Inferring the state of a bismuth crucible from the decay of its beam

1. The problem and the data

A cylindrical crucible holds the bismuth charge for the growth of GaAsBi by molecular-beam epitaxy. As the charge evaporates, its surface recedes, and the vapour has a longer tube to pass before it leaves. From the resulting decay of the emission we shall infer the vapour pressure P of the melt, its initial depth L₀ below the mouth, and the time at which the crucible runs empty. At each line marked "Predict", work out an answer before reading on.

The crucible stands upright, has an inner radius R = 5 mm and a flat bottom at a depth H = 50 mm, and is held at T = 850 K. A collector catches everything that leaves the mouth and reports the total emission Q, a mass per unit time. The following readings are made for the exercise and rounded as data are.

t (h)      Q (mg/h)
0          26.0
250        19.9
500        17.2
750        14.9
1000       13.7

Each reading has an independent Gaussian error with a relative standard deviation ε = 1%, rounding included. In addition, the collector multiplies all readings by a common calibration factor c, which we take as 1 with an uncertainty of 2%. The radius is uncertain by 0.02 mm and the temperature by 5 K. The times and H are treated as free of error. All uncertainties are standard deviations, and they are propagated to first order.

The density of the melt is an assumed parameter, ρ = 10 g/cm³, with an assumed uncertainty of 2%. The results therefore describe a model source and are no measured properties of bismuth.

2. The premises

(a) The melt has a flat surface that fills the cross-section A = πR² at a depth L(t) below the mouth. Melt and wall share the constant temperature T.

(b) The vapour is an ideal gas of one species, taken to be Bi atoms of mass m = 208.98 amu. Its saturation pressure at T is P.

(c) The evaporation coefficient is 1. The melt emits, with a cosine distribution of directions, the flux that saturated vapour would deliver to it, and it absorbs each atom that returns.

(d) The atoms do not collide with one another. The wall re-emits each atom that strikes it, again with a cosine distribution, and retains none. Nothing enters through the mouth.

(e) The flow adjusts at once to the current depth, and the mass of vapour in the tube is left out of the mass balance.

(f) The transmission probability W, the probability that an atom leaving the melt passes the mouth before it returns to the melt, is approximated by

W = 1/(1 + 3L/(8R)).   (1)

This form equals 1 for a full crucible and tends to Knudsen's long-tube expression 8R/(3L) for L ≫ R. What follows holds under premises (a) to (f) and for L₀ ≤ L ≤ H.

3. From the atomic flux to the moving surface

Saturated vapour has the number density n = P/(kT), where k is Boltzmann's constant. The velocity component w towards a surface has the Maxwell distribution f(w) = √(m/(2πkT)) exp(−mw²/(2kT)). Integrating n w f(w) over w from 0 to ∞ gives the number of atoms that arrive per unit area and time,

Γ = n √(kT/(2πm)) = P/√(2πmkT).   (2)

By premise (c), this is also the flux that the melt emits.

Predict: when the melt lies deep in the crucible, does its surface emit fewer atoms? What is its net loss of mass?

The surface emits ΓA atoms per unit time at any depth, because Γ is fixed by P, m and T. The depth decides how many come back. The wall retains none, so a fraction W escapes and the fraction 1 − W returns to the melt. The net loss is Q = mΓAW. This loss lowers the surface according to ρA dL/dt = Q, and hence

dL/dt = vW,   Q = ρAvW,   v = mP/(ρ√(2πmkT)).   (3)

The speed v is the rate of recession of a full crucible, for which W = 1.

Predict: insert (1) into (3) and separate the variables. Which power of t does the depth follow once the melt is deep?

The separated equation is (1 + 3L/(8R)) dL = v dt. Integration from L₀ at t = 0 gives

L + 3L²/(16R) = L₀ + 3L₀²/(16R) + vt.   (4)

For a crucible that is full at t = 0, this becomes the parabolic law

L + 3L²/(16R) = vt.   (5)

The two terms on the left are equal at L = 16R/3. For L ≪ 16R/3 the linear term dominates and L ≈ vt. For L ≫ 16R/3 the quadratic term dominates and L ≈ √(16Rvt/3), so the depth grows as the square root of time. Comparing (4) with (5) shows that a partial filling shifts the origin of time and leaves the form of the law unchanged.

4. The emission as a function of time

The collector reports Q, so we need to eliminate L. Introduce the reciprocal transmission

u = 1/W = 1 + 3L/(8R),

and write u₀ for its value at L₀ and u_H for its value at H. Since du/dt = (3/(8R)) dL/dt = 3v/(8Ru), the square of u grows at the constant rate 3v/(4R):

u² = u₀² + 3vt/(4R).   (6)

This is (4) with the square completed. Inserting it into Q = ρAv/u gives

Q = Q₀/√(1 + t/τ),   Q₀ = ρAv/u₀,   τ = 4Ru₀²/(3v).   (7)

Predict: two model melts differ in P by a factor of 2 and in nothing else. By what factor do their emissions differ at the same late time?

For t ≫ τ, in a crucible deep enough to hold melt that long, (7) tends to

Q ≈ Q₀√(τ/t) = ρA √(4Rv/(3t)).   (8)

The total emission falls as t^(−1/2), and the initial depth has dropped out. Because v is proportional to P, the two emissions differ by √2. The melt with twice the pressure emits twice the flux, but it has receded √2 times as far, and its transmission is smaller by that factor.

5. Turning the law round

A single reading at t = 0 fixes the ratio v/u₀. It cannot distinguish a high pressure at the bottom of a long tube from a low pressure near the mouth. The decay time τ fixes a different combination, u₀²/v, so the two together separate the unknowns.

Predict: which function of Q is a straight line in t, and which unknown does its slope contain?

Squaring and inverting (7) gives

y = 1/Q² = a + bt,   a = u₀²/(ρAv)²,   b = 3/(4Rρ²A²v).   (9)

The slope contains v and is independent of L₀. The ratio of intercept to slope is τ = a/b, and Q₀ = 1/√a.

To shorten the inversion, define the mass M = 4ρAR/3 = 4πρR³/3. Solving the slope for v, and then (3) for P, gives

v = 4R/(3M²b),   P = ρv√(2πkT/m) = 3√(2πkT/m)/(4π²ρR⁵b).   (10)

The intercept gives u₀ = ρAv√a, which with this v becomes

u₀ = √a/(Mb),   L₀ = (8R/3)(u₀ − 1).   (11)

The crucible is empty at the time t_e at which u reaches u_H. By (10), the rate 3v/(4R) in (6) equals 1/(M²b), so t_e = M²b(u_H² − u₀²), or

t_e = M²u_H²b − a/b.   (12)

Each pair of positive numbers a and b thus gives one pair P and L₀. That pair describes a crucible with melt in it if 1 ≤ u₀ < u_H.

6. Fitting the line

Predict: all five readings have the same relative error. Should the five values of y have the same weight in the fit?

They should not. From y = 1/Q² follows δy/y = −2δQ/Q, so the value yᵢ has the standard deviation σᵢ = 2εyᵢ. The late points have larger y and therefore larger absolute errors. We use the weights gᵢ = 1/σᵢ², evaluate them from the readings, hold them fixed, and minimise

χ² = Σ gᵢ(yᵢ − a − btᵢ)².

Define the total weight S = Σgᵢ, the weighted means t_m = Σgᵢtᵢ/S and y_m = Σgᵢyᵢ/S, and the spread D = Σgᵢ(tᵢ − t_m)². The condition ∂χ²/∂a = 0 makes the line pass through the point (t_m, y_m). With that result, the condition ∂χ²/∂b = 0 gives the slope:

b = Σgᵢ(tᵢ − t_m)yᵢ/D,   a = y_m − bt_m.   (13)

The data give t_m = 197 h, a = 0.001490 h²/mg² and b = 3.909 × 10⁻⁶ h/mg². The table lists each yᵢ and its residual (yᵢ − a − btᵢ)/σᵢ.

t (h)      y (h²/mg²)      residual
0          0.001479        -0.37
250        0.002525        1.14
500        0.003380        -0.95
750        0.004504        0.92
1000       0.005328        -0.67

The squared residuals add up to χ² = 3.6. Five points and two parameters leave three degrees of freedom, for which χ² has the mean 3 and the standard deviation √6. The value found lies within one standard deviation of the mean, so the readings are consistent with (9).

The fitted line corresponds to Q₀ = 25.9 mg/h and τ = 381 h. With M = 5.24 g and u_H = 4.75, equations (10) to (12) give

v = 0.0622 mm/h,   P = 0.0797 Pa,
u₀ = 1.89,   L₀ = 11.8 mm,   t_e = 2037 h.

The condition 1 ≤ u₀ < u_H is met. By (4), the melt lies 34.5 mm below the mouth at the last reading.

Equations (10) and (11) separate P from L₀ through the slope of the line (9), as the plot of y = 1/Q² against t shows. Beside the readings and the fitted line, it shows two model melts with the same R, T and ρ but the pressures 2P/3 and 3P/2, whose initial depths of 3.4 mm and 24.4 mm give them the same Q₀. All three lines agree at t = 0, but their slopes are inversely proportional to the pressure, and the later readings follow only the fitted one.

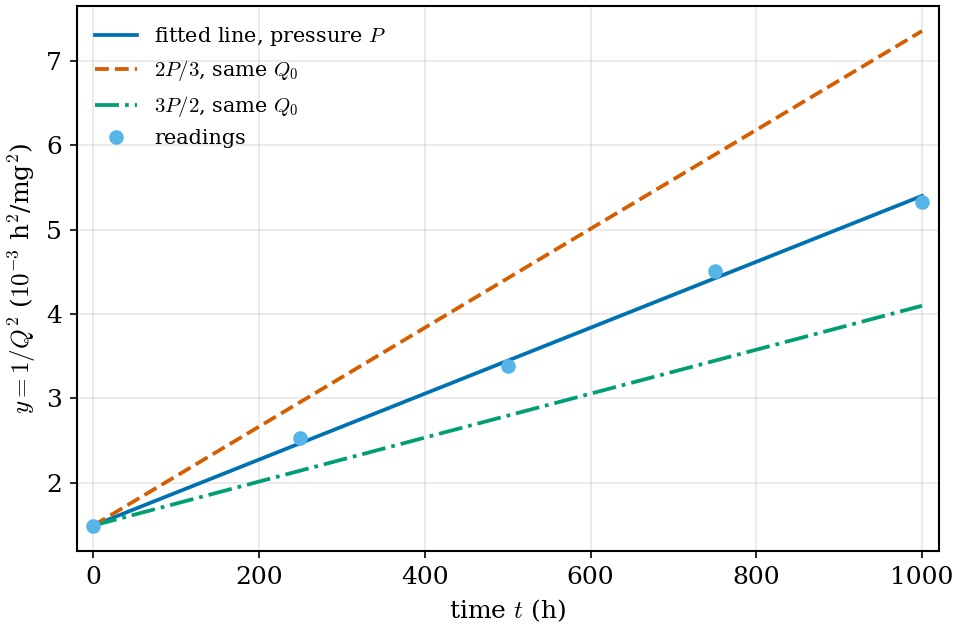

The inferred pressure lets us check premise (d). For hard spheres of an assumed diameter d = 0.4 nm, the mean free path in the saturated vapour is kT/(√2 πd²P) = 207 mm, which exceeds both the width and the depth of the crucible.

Predict: would a plot of ln Q against ln t show the slope −1/2 at the end of this run?

Differentiating (7) gives d ln Q/d ln t = −t/(2(t + τ)). At the last reading this is −0.36, smaller in magnitude than 1/2. The run has not reached the limit (8), whereas the straight line (9) holds from t = 0 onwards.

7. How the random errors carry through

By (13), y_m and b are linear combinations of the independent values yᵢ. The variance of such a combination is the sum of the squared coefficients times σᵢ². Using gᵢσᵢ² = 1, we find

var(y_m) = Σgᵢ/S² = 1/S,
var(b) = Σgᵢ(tᵢ − t_m)²/D² = 1/D,
cov(y_m, b) = Σgᵢ(tᵢ − t_m)/(SD) = 0.

Predict: are the errors of a and b also uncorrelated? If not, what is the sign of their covariance?

A line that turns about the point (t_m, y_m) loses intercept as it gains slope, because t_m is positive. From a = y_m − bt_m follows

var(a) = 1/S + t_m²/D,   cov(a, b) = −t_m/D.   (14)

Write α = δa/a and β = δb/b for the relative random errors, s_a and s_b for their standard deviations, and C = cov(a, b)/(ab) for their covariance. The data give s_a = 1.8%, s_b = 2.0% and a correlation coefficient C/(s_a s_b) = −0.57.

Now differentiate the inversion. Equation (10) has P proportional to 1/b, and (11) gives δu₀/u₀ = α/2 − β. In (12), the first term equals t_e + τ and changes by (t_e + τ)β, while the subtracted term τ changes by τ(α − β). With the abbreviation Λ = 8Ru₀/3 = L₀ + 8R/3, the results are

δP/P = −β,
δL₀ = Λ(α/2 − β),
δt_e = −τα + (t_e + 2τ)β.   (15)

Each has the form pα + qβ with constant coefficients p and q, and so has the variance

p²s_a² + q²s_b² + 2pqC.   (16)

Predict: does the covariance make the error of L₀ larger or smaller?

For L₀ the coefficients p and q have opposite signs, and C is negative, so the last term of (16) is positive. The random error of L₀ is 0.67 mm; leaving out the covariance would understate it as 0.56 mm. The same formula gives 2.0% for P and 61 h for t_e.

Predict: could two readings taken 24 h apart have served instead of the long run?

For readings at t = 0 and t = t₁, the slope is the difference of the two values of y divided by t₁. These values are bτ and b(τ + t₁), each with the relative error 2ε. Adding their errors in quadrature gives

s_b = 2ε√(τ² + (τ + t₁)²)/t₁.   (17)

For t₁ = 24 h and the fitted τ, the slope is uncertain by 46%. For t₁ ≪ τ, (17) tends to 2√2 ετ/t₁, so the error grows in inverse proportion to the length of the run. A short run determines Q₀, but it separates P from L₀ poorly, because the melt has had too little time to move.

8. Errors common to all readings

Predict: if the collector reads 2% too high, by how much is the inferred P wrong, and does χ² reveal the fault?

Multiplying each reading by c divides each yᵢ, each σᵢ and both fitted coefficients by c². The residuals in the table stay the same, so χ² gives no warning. By (10) and (11), the inferred P is multiplied by c² and the inferred u₀ by c, while τ is unchanged. To first order, P comes out 4% too high. The factor 2 is the inverse of the square-root dependence on P in (8).

For the other inputs, let δρ, δR and δT denote the value used minus the true value, and let δc = c − 1. Equation (10) shows that P is proportional to √T/(ρR⁵) at fixed b. Because M is proportional to ρR³, the inferred u₀ varies as 1/(ρR³), and the prefactor 8R/3 in (11) adds L₀ δR/R to the error of L₀. In (12), the term M²u_H²b varies as ρ²R⁶u_H²/c², with δu_H/u_H = −(1 − 1/u_H) δR/R. Adding these changes to (15) gives

δP/P = −β + 2δc − δρ/ρ − 5δR/R + δT/(2T),

δL₀ = Λ(α/2 − β + δc − δρ/ρ) − (3Λ − L₀) δR/R,

δt_e = −τα + (t_e + 2τ)β + (t_e + τ)[−2δc + 2δρ/ρ + (4 + 2/u_H) δR/R].   (18)

We take the errors of c, ρ, R and T to be independent of one another and of the scatter. Their contributions then add in quadrature to those found from (16).

Source          P (%)     L₀ (mm)     t_e (h)
scatter         2.0       0.67        61
calibration     4.0       0.50        97
density         2.0       0.50        97
radius          2.0       0.25        43
temperature     0.3       0           0
total           5.3       1.01        156

The emission data therefore give

P = (0.080 ± 0.004) Pa,
L₀ = (11.8 ± 1.0) mm,
t_e = (2037 ± 156) h.

Here P is the pressure at the actual temperature of the melt. The calibration is the largest contribution to its error. Even without the scatter, the other four sources in the table would give the pressure inferred from (10) an error of 4.9%.

Predict: could these readings tell whether the vapour consists of atoms of mass m or of molecules of mass 2m?

They could not. In (3), pressure and molecular mass enter through the product P√m. A model with the mass 2m fits the same line, returns the same v, L₀ and t_e, and gives a pressure lower by the factor √2, namely 0.0563 Pa. The value of P rests on the choice of species in premise (b).

9. Removing the calibration

Predict: which fitted quantity is free of c, and what single further measurement would turn it into v?

The decay time τ = a/b is free of c. If the initial depth is measured directly, (7) can be solved for v without using the absolute size of Q. Let a depth gauge give L_g = 12.0 mm at t = 0, with an independent error of 0.2 mm; this reading is also made for the exercise. It differs from the inferred L₀ by less than the error of L₀. With u_g = 1 + 3L_g/(8R),

v = 4Ru_g²/(3τ).   (19)

To propagate the errors, use δτ/τ = α − β and δu_g/u_g = δL_g/(L_g + 8R/3) − (1 − 1/u_g) δR/R. Then

δv/v = −α + β + 2δL_g/(L_g + 8R/3) + (2/u_g − 1) δR/R.   (20)

Neither c nor ρ appears. By (16), the scatter contributes √(s_a² + s_b² − 2C) = 3.4%, and the gauge contributes 1.6%. The result is v = 0.0631 mm/h with a total error of 3.8%.

The conversion P = ρv√(2πkT/m) adds δρ/ρ + δT/(2T) to the relative error and gives P = (0.0808 ± 0.0035) Pa. Its relative error of 4.3% is smaller than the 5.3% obtained from the emission alone. With the initial depth known, a collector whose signal is proportional to the total emission determines the recession speed v, and through (4) the depth of the melt up to the time at which the crucible is empty, whatever its constant of proportionality.